# Rainbow and glory in Lennard-Jones scattering: limits and scaling

## Statements

**Premises.** Two molecules collide classically and elastically through the spherical potential $V(r)=4\varepsilon[(s/r)^{12}-(s/r)^6]$. $E>0$ is their relative kinetic energy at large separation, $b$ the impact parameter, and $\chi$ the centre-of-mass deflection, positive for net repulsion. The observed angle is $\theta=|\chi|$ for $|\chi|\le\pi$. Write $\kappa=\varepsilon/E$ and $y=b/s$.

**1. Scaling.** $\chi$ depends on $y$ and $\kappa$ alone. For $\kappa\to0$ at fixed $y$,
$$\chi=\kappa f_1(y)+\kappa^2f_2(y)+O(\kappa^3),$$
$$f_1=4\left[K_{12}y^{-12}-K_6y^{-6}\right],\qquad f_2=-4\left[22K_{24}y^{-24}-32K_{18}y^{-18}+10K_{12}y^{-12}\right],$$
$$K_n=\sqrt\pi\,\frac{\Gamma((n+1)/2)}{\Gamma(n/2)},\qquad K_6=\frac{15\pi}{16},\qquad K_{12}=\frac{693\pi}{512}.$$

**2. Glory and rainbow.** To leading order the forward glory ($\chi=0$) lies at $y_g=(K_{12}/K_6)^{1/6}$ = 1.06. The rainbow (minimum of $\chi$) lies at $y_r=2^{1/6}y_g$ = 1.19, with angle $\theta_r=\rho\kappa$, $\rho=K_6^2/K_{12}$ = 2.04. The next order gives
$$b_g=sy_g(1+c_g\kappa),\qquad b_r=sy_r(1+c_r\kappa),\qquad \theta_r=\rho\kappa+\rho_2\kappa^2,$$
with $c_g$ = 0.375, $c_r$ = 0.493 and $\rho_2$ = 0.211.

**3. One curve at leading order in $\kappa$.** For $\kappa\ll1$, with leading-order $b_r$ and $\theta_r$, and $x=(b_r/b)^6$,
$$\chi=\theta_r(x^2-2x).$$
For $t=\theta/\theta_r<1$ and $\theta\ll1$,
$$\frac{d\sigma}{d\Omega}=\frac{b_r^2}{12\,\theta_r^2\,t}\left[\frac{x_-^{-4/3}+x_+^{-4/3}}{\sqrt{1-t}}+\frac{x_0^{-4/3}}{\sqrt{1+t}}\right],$$
where $x_\pm=1\pm\sqrt{1-t}$ and $x_0=1+\sqrt{1+t}$. For $t>1$ the $x_0$ term alone remains.

**4. Energy regimes.** Orbiting is possible for $\kappa\ge5/4$. For $\kappa\gg1$ the orbiting impact parameter obeys
$$b_c^2=3\kappa^{1/3}s^2\left[1-\frac{1}{24\kappa}+\dots\right].$$

## Regimes and crossovers

| Regime | Leading law and first correction (all rows except $b\to0$: at leading order in $\kappa$) |
|---|---|
| $b\gg b_r$ | $\chi=-2\theta_r x(1-x/2)$ |
| $x\gg1$, with $\lvert V(b)\rvert\ll E$ | $\chi=\theta_r x^2(1-2/x)$ |
| $b\to0$, fixed $\kappa$ | $\chi=\pi-c_0b/s$ |
| $t\to0$, outer branch $x_-$ | $d\sigma/d\Omega=(b_r^2/12\theta_r^2)\,2^{4/3}t^{-7/3}(1+t/6)$ |
| $t\to0$, glory pair $x_+,x_0$ | $d\sigma/d\Omega=(b_r^2/12\theta_r^2)\,2^{-1/3}t^{-1}[1+O(t^2)]$ |
| $t\to1$ from below | $d\sigma/d\Omega=(b_r^2/12\theta_r^2)[2(1-t)^{-1/2}+(1+\sqrt2)^{-4/3}/\sqrt2]$ |
| $1\ll t\ll1/\theta_r$ | $d\sigma/d\Omega=(b_r^2/12\theta_r^2)\,t^{-13/6}(1-\tfrac43t^{-1/2})$ |

- **Impact parameter.** Attractive and repulsive contributions to the leading deflection cancel at $x=2$, the glory. The expansion in $\kappa$ requires $|V(b)|\ll E$. This condition is lost at the head-on turning distance $r_h$, where $V(r_h)=E$.
- **Angle.** The leading outer-branch law and the leading rainbow law are equal at $t$ = 0.790. The glory pair diverges as $1/\sin\theta$, but the outer branch exceeds it by a factor $2^{5/3}t^{-4/3}$ as $t\to0$. The total forward cross section therefore follows $\theta^{-7/3}$.
- **Energy.** The crossover from a finite rainbow angle to orbiting is at $E=4\varepsilon/5$.

## Numbers for O₂ on N₂

The relative energy is 0.05 eV. The pair is represented by a spherical model with assumed $\varepsilon$ = 0.009 eV and assumed $s$ = 3.5 Å, so the results belong to this model. Here $\kappa$ = 0.180, below the orbiting threshold.

| Quantity | Leading order | With first correction | Full deflection integral |
|---|---|---|---|
| $\theta_r$ / rad | 0.367 | 0.374 | 0.377 |
| $b_r$ / Å | 4.18 | 4.55 | 4.53 |
| $b_g$ / Å | 3.72 | 3.97 | 3.95 |

The head-on turning distance is $r_h$ = 3.18 Å, and $c_0$ = 2.29. At half the leading-order rainbow angle, statement 3 gives $d\sigma/d\Omega$ = 178 Å²/sr.

Statement 2 places the glory at the zero of $\chi$ and the rainbow at its minimum, and both appear in the plot of $\chi$ against $b$ for this model, with $E$ = 0.05 eV, $\varepsilon$ = 0.009 eV and $s$ = 3.5 Å held fixed. The full deflection integral has its zero and its minimum at larger $b$ than the leading order $\kappa f_1$, while the two minima are nearly equal in depth.

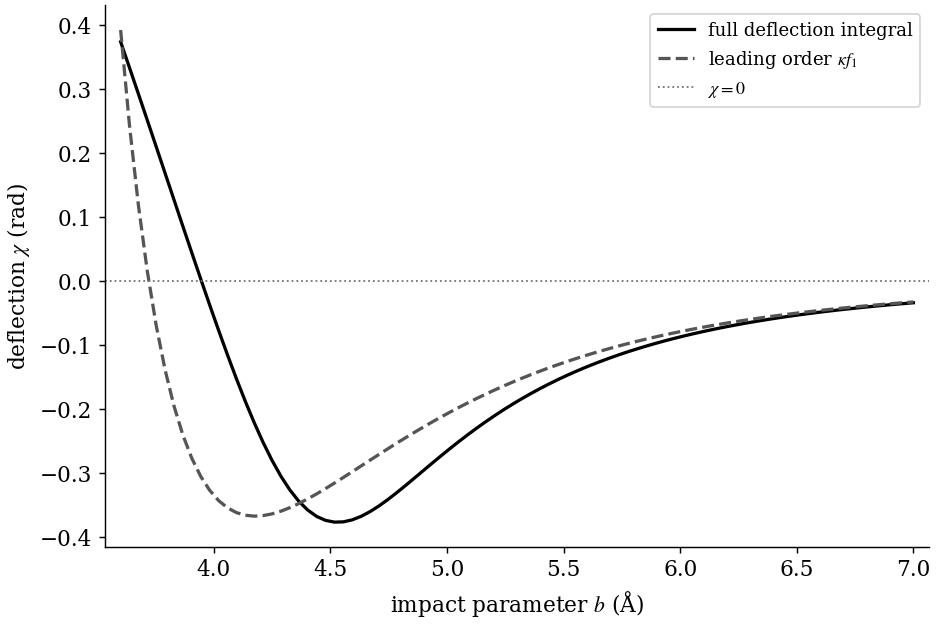

## Proofs

**Dimensional analysis.** The inputs are $b$, $s$, $\varepsilon$, the reduced mass $\mu$ and the relative speed $g$. Five quantities with three independent dimensions leave two groups, $b/s$ and $\varepsilon/(\mu g^2/2)=\kappa$. At fixed $E$ the mass drops out.

**Expansion in $\kappa$.** Energy and angular momentum conservation give, with $v=V/E$ and outermost turning point $r_0$,
$$\chi=\pi-2b\int_{r_0}^\infty\frac{dr}{r^2\sqrt{1-b^2/r^2-v(r)}}.$$
Set $R=r\sqrt{1-v}$. In units of $s$,
$$R^2=r^2+4\kappa(r^{-4}-r^{-10}),\qquad \frac{dR^2}{dr}=2r\left[1-\kappa(8w-20w^2)\right],\qquad w=r^{-6}.$$
The maximum of $8w-20w^2$ is $4/5$, at $w=1/5$. Hence $R$ increases monotonically with $r$ for $\kappa<5/4$. With $g(R)=\ln(r/R)$, the deflection becomes
$$\chi=-2b\int_b^\infty\frac{g'(R)\,dR}{\sqrt{R^2-b^2}}.$$
A term $GR^{-n}$ in $g$ contributes $2K_nGb^{-n}$, because $R=b/\cos\phi$ turns the integral into $K_n=n\int_0^{\pi/2}\cos^n\phi\,d\phi$.

Since $g=-\tfrac12\ln(1-v(r))$ and $r=R(1+v/2+\dots)$,
$$g=\frac{v(R)}2+\frac1{8R}\frac{d}{dR}\left[R^2v(R)^2\right]+O(\kappa^3).$$
The first term gives $f_1$. In the second, a part $DR^{-n}$ of $v^2$ contributes $-\tfrac{n-2}{4}K_nDb^{-n}$. Inserting $v^2=16\kappa^2(R^{-24}-2R^{-18}+R^{-12})$ gives $f_2$.

**Glory and rainbow.** $f_1=0$ gives $y_g$, and $f_1'=0$ gives $y_r$ with $f_1(y_r)=-\rho$. Linearising $f_1+\kappa f_2=0$ and $f_1'+\kappa f_2'=0$ about these points yields
$$c_g=-\frac{f_2(y_g)}{y_gf_1'(y_g)},\qquad c_r=-\frac{f_2'(y_r)}{y_rf_1''(y_r)},\qquad \rho_2=-f_2(y_r).$$
The shift of the minimum enters $\theta_r$ first at order $\kappa^3$, since $f_1'(y_r)=0$.

**Cross section.** Substituting $y=y_rx^{-1/6}$ in $f_1$ gives $\theta_r(x^2-2x)$. Its solutions for $\chi=-\theta$ are $x_\pm$, and for $\chi=+\theta$ the positive solution is $x_0$. Each branch contributes $|d(b^2)/d\theta|/(2\sin\theta)$. With $b^2=b_r^2x^{-1/3}$, $|dx/dt|=1/(2\sqrt{1\mp t})$ and $\sin\theta\to\theta$, statement 3 follows. Expanding it in $t$, $\sqrt{1-t}$ and $t^{-1/2}$ gives the angular rows of the table.

**Head-on limit.** Put $q=s/r_0$, $\beta=b/r_0=\sqrt{1-4\kappa(q^{12}-q^6)}$ and $r_0/r=u=\sin\phi$. The deflection integral becomes
$$\chi=\pi-2\beta\int_0^{\pi/2}\frac{d\phi}{\sqrt{\beta^2+4\kappa(1+u^2+u^4)\left[q^{12}(1+u^6)-q^6\right]}}.$$
This form supplies the last column of the numerical table. At $b=0$, $q_0^6=\tfrac12(1+\sqrt{1+1/\kappa})$ and $r_h=s/q_0$. The constant $c_0$ is $2q_0$ times the integral at $\beta=0$, $q=q_0$.

**Orbiting.** For $\kappa>5/4$, $R^2$ has an outer local minimum, whose value is $b_c^2$. There the radicand has a double zero, so the integral diverges and $\chi\to-\infty$. For $\kappa\gg1$ the minimum of $r^2+4\kappa r^{-4}$ is $3\kappa^{1/3}$, at $r^2=2\kappa^{1/3}$. The remaining term $-4\kappa r^{-10}$, evaluated there, adds $-\kappa^{-2/3}/8$, which is the correction in statement 4.